# Depth of gate control in an undoped germanium sub-fin

## Result

Take depth $z$ downward from the gate-controlled plane $z=0$. Source and drain contact the sub-fin at the side planes $x=0$ and $x=L$, which continue downward. If the potential of the gate-controlled plane is changed by $V_0>0$ while source and drain are held, the mid-channel potential at depth $z$ changes by

$$u_{\rm mid}(z)=\frac{4V_0}{\pi}\arctan\!\left(e^{-\pi z/L}\right)\approx\frac{4V_0}{\pi}\,e^{-\pi z/L}.$$

This change is called the offset. With $u_T=k_BT/q$ and

$$g=\frac{4V_0}{\pi u_T}=\frac{4qV_0}{\pi k_BT},$$

the leading form falls to $u_T$ at the control depth

$$z_c=\frac{L}{\pi}\ln g .$$

The full form gives $z_c^{\rm full}=-(L/\pi)\ln\tan(1/g)$. Both depths are positive when $V_0>u_T$.

**Premises.** The permittivity is uniform, any charge in the sub-fin is independent of the gate, the sidewalls carry no electric flux, and the offset stays bounded. The sub-fin extends downward without end unless a lower boundary is stated. The plane $z=0$ moves by the same $V_0$ at every point.

## Question

A germanium sub-fin has $L=$ 25 nm and is held at 300 K. The gate offset is assumed to be $V_0=$ 0.3 V. How does the control depth respond when one condition is changed and the others are kept?

1. The source–drain distance is reduced to 20 nm.
2. The gate offset is doubled.
3. The temperature is raised to 400 K.
4. A uniform, fixed negative charge density $-qN$ is added, with an assumed $N=$ 10¹⁷ cm⁻³.
5. A conducting plane at fixed potential is placed at depth $H=$ 24 nm.

A further question concerns compensation: which gate offset restores the original depth after change 1?

## Prediction by reasoning

**Shorter distance: shallower control, in proportion.** The side planes hold their potentials and so pull the offset towards zero. Bringing them closer shortens the decay length $L/\pi$. The logarithm contains no $L$, so the depth scales exactly as $L$ within both the leading and the full form.

**Larger gate offset: deeper control, by a fixed step.** Doubling $V_0$ doubles the offset everywhere. In the leading form, the extra factor of 2 is used up over a distance $(L/\pi)\ln2$. This step does not depend on the starting value of $V_0$.

**Higher temperature: shallower control, with an unchanged offset.** Temperature does not enter the electrostatic problem under the stated premises. It raises the threshold $u_T$, which the decaying offset therefore meets earlier. The leading depth changes by $-(L/\pi)\ln(T'/T)$, where $T'$ is the new temperature.

**Fixed charge: no change in control depth.** The charge shifts the potential in both gate states by the same amount, and the shift cancels in their difference. A fixed drain bias cancels in the same way. The permittivity of germanium sets the size of the static shift but not the control depth.

**Conducting plane below: shallower control.** The offset must now vanish at $z=H$ as well as at the side planes. The added boundary lowers the offset throughout the region above it, so the threshold is met at a smaller depth.

For small changes of the first three quantities, the leading form gives

$$\frac{dz_c}{z_c}=\frac{dL}{L}+\frac{1}{\ln g}\left(\frac{dV_0}{V_0}-\frac{dT}{T}\right).$$

Here $\ln g=$ 2.69, which exceeds 1. A small relative change in $L$ therefore moves the depth more than an equal relative change in $V_0$ or $T$.

The plot below shows the full mid-channel offset against depth without a lower plane, with $L=$ 25 nm and $V_0=$ 0.3 V except where a curve changes one of them. The control depth is where a curve meets the horizontal line for $u_T$ at the chosen temperature. Reducing $L$ makes the decay steeper, doubling $V_0$ raises the whole curve, and heating from 300 K to 400 K raises only the threshold.

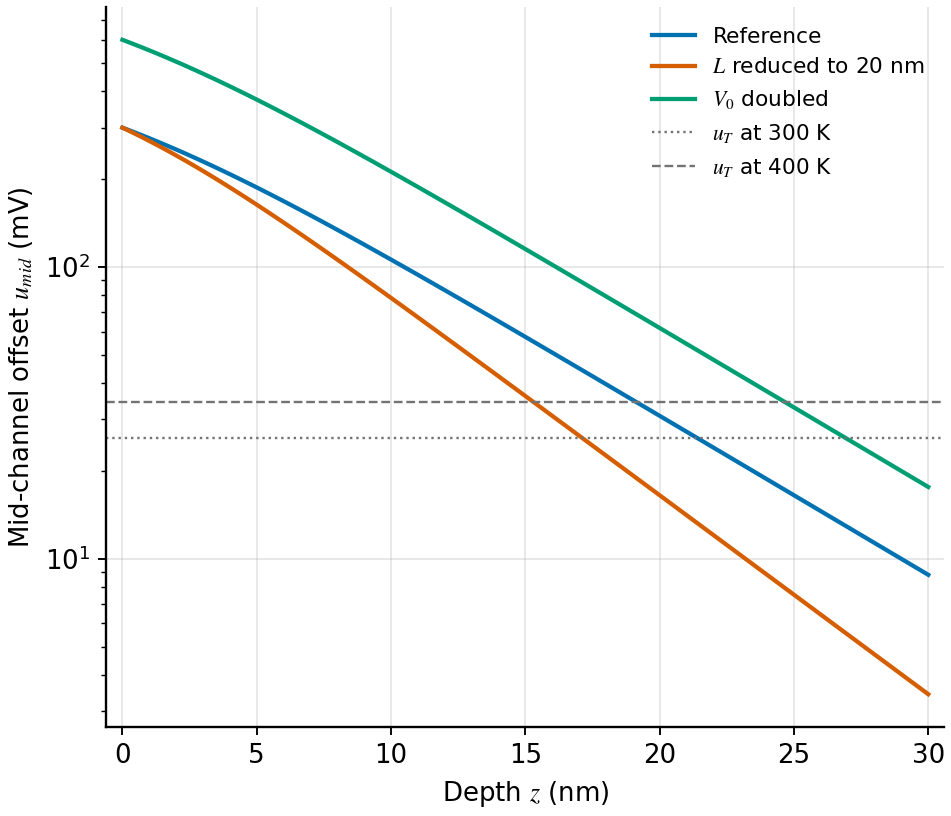

## Prediction by calculation

At the reference condition $u_T=$ 25.9 mV and $g=$ 14.8. The decay length is $L/\pi=$ 7.96 nm. The table gives the leading depth, its shift from the reference, and the depth from the full solution. The numbers belong to the model with the assumed gate offset.

| Condition | Leading depth (nm) | Shift (nm) | Full depth (nm) |
|---|---:|---:|---:|
| Reference | 21.43 | 0 | 21.42 |
| $L$ reduced to 20 nm | 17.14 | −4.29 | 17.13 |
| $V_0$ doubled | 26.95 | 5.52 | 26.94 |
| $T$ raised to 400 K | 19.14 | −2.29 | 19.12 |
| Fixed charge added | 21.43 | 0 | 21.42 |
| Conducting plane at 24 nm | 18.88 | −2.55 | 18.86 |

**Static shift from the charge.** Far below the gate-controlled plane, the added charge changes the mid-channel potential by

$$\Delta\phi=-\frac{qNL^2}{8\varepsilon_r\varepsilon_0}.$$

With the compiled static dielectric constant of germanium, $\varepsilon_r=$ 16.2 at 300 K (Ioffe Institute), this is −8.73 mV. It is a change of the static potential, not of the response to the gate.

**Effect of the lower plane at the old depth.** At the former leading depth $z_c$, the leading offset drops from $u_T$ to 0.477 $u_T$. The threshold must then be sought higher up, where the leading form gives

$$z_H=H-\frac{L}{\pi}\operatorname{arsinh}\!\left[\frac{\sinh(\pi H/L)}{g}\right].$$

**Compensation.** Let $L'$ be the reduced distance and $V_0'$ the offset that restores the old leading depth. Equating the two depths gives

$$L'\ln\frac{4V_0'}{\pi u_T}=L\ln g,
\qquad V_0'=V_0\,g^{L/L'-1}.$$

The required offset is 0.588 V, which is 1.96 times the original one. The relative reduction in $L$ is 20 %, while the relative increase in $V_0$ is 96.1 %. The difference arises because $L$ multiplies the logarithm and $V_0$ stands inside it.

## Proof of the result

**Reduction to Laplace's equation.** Let $\phi_1$ and $\phi_2$ be the potentials before and after the gate change. Both obey Poisson's equation with the same charge density and permittivity. Their difference $u=\phi_2-\phi_1$ therefore obeys $\nabla^2u=0$. It vanishes at $x=0$ and $x=L$, equals $V_0$ at $z=0$, and has zero normal derivative on the sidewalls.

A function independent of the coordinate across the fin satisfies the sidewall condition. The bounded solution is unique, so it suffices to find one in $x$ and $z$.

**Expansion.** Separation gives the terms $\sin(n\pi x/L)e^{-n\pi z/L}$, with $n=1,2,\ldots$; boundedness excludes the growing exponentials. At $z=0$ their coefficients are

$$b_n=\frac{2V_0}{L}\int_0^L\sin\frac{n\pi x}{L}\,dx
=\frac{2V_0}{n\pi}\left[1-(-1)^n\right].$$

Even terms vanish, and odd terms have $b_n=4V_0/(n\pi)$. Hence

$$u(x,z)=\frac{4V_0}{\pi}\sum_{n\ {\rm odd}}\frac{1}{n}\sin\frac{n\pi x}{L}\,e^{-n\pi z/L}
=\frac{2V_0}{\pi}\arctan\frac{\sin(\pi x/L)}{\sinh(\pi z/L)}.$$

The closed form vanishes on the side planes and tends to $V_0$ as $z\to0$ for $0<x<L$. Direct differentiation confirms that it obeys Laplace's equation.

**Mid-channel value.** Set $x=L/2$ and $t=e^{-\pi z/L}$. The sine factors alternate in sign, so

$$u_{\rm mid}=\frac{4V_0}{\pi}\left(t-\frac{t^3}{3}+\frac{t^5}{5}-\cdots\right)
=\frac{4V_0}{\pi}\arctan t .$$

Keeping the first term gives the leading form. For $0<t<1$ the terms alternate and decrease in size, so the leading form is too large by less than the fraction $t^2/3$ of itself. At the leading control depth $t=1/g$, and this bound is 0.15 %.

**Control depth.** Setting $u_{\rm mid}=u_T$ gives $\arctan t=1/g$, hence $t=\tan(1/g)$ and the full depth. The leading form gives $t=1/g$ instead. Since $\tan(1/g)>1/g$, the leading depth is the larger of the two. Because $u_{\rm mid}$ decreases with $z$, the offset is below $u_T$ at all greater depths.

## Proof for the added charge and lower plane

**Added charge.** Let $w$ be the potential change caused by the charge at fixed gate, source and drain potentials. It obeys $\nabla^2w=qN/(\varepsilon_r\varepsilon_0)$ and vanishes on the gate-controlled plane and both side planes. One solution of the differential equation that vanishes on the side planes is

$$w_p(x)=-\frac{qN}{2\varepsilon_r\varepsilon_0}\,x(L-x).$$

The remainder $w-w_p$ obeys Laplace's equation and vanishes on the side planes. Its sine terms decay with depth, so $w$ tends to $w_p$. At $x=L/2$ this gives the stated $\Delta\phi$. Since $w$ is the same in both gate states, it cancels from $u$.

**Lower plane.** The condition $u=0$ at $z=H$ replaces each exponential by

$$\frac{\sinh[n\pi(H-z)/L]}{\sinh(n\pi H/L)}.$$

This factor is 1 at $z=0$ and 0 at $z=H$, so the coefficients $b_n$ remain unchanged. The first term reaches $u_T$ when $\sinh[\pi(H-z)/L]=\sinh(\pi H/L)/g$, which gives $z_H$. Relative to the first term without the plane, it is multiplied by

$$\frac{1-e^{-2\pi(H-z)/L}}{1-e^{-2\pi H/L}},$$

which is less than 1 for $0<z<H$. Evaluating this factor at the former depth $z_c$ gives the reduction stated above.

The sign also holds for the full solution. The new offset minus the old one obeys Laplace's equation, vanishes at the top and side planes, and is negative at $z=H$ between the side planes. By the maximum principle, with no flux through the sidewalls, it is negative throughout the interior. The full control depth therefore decreases.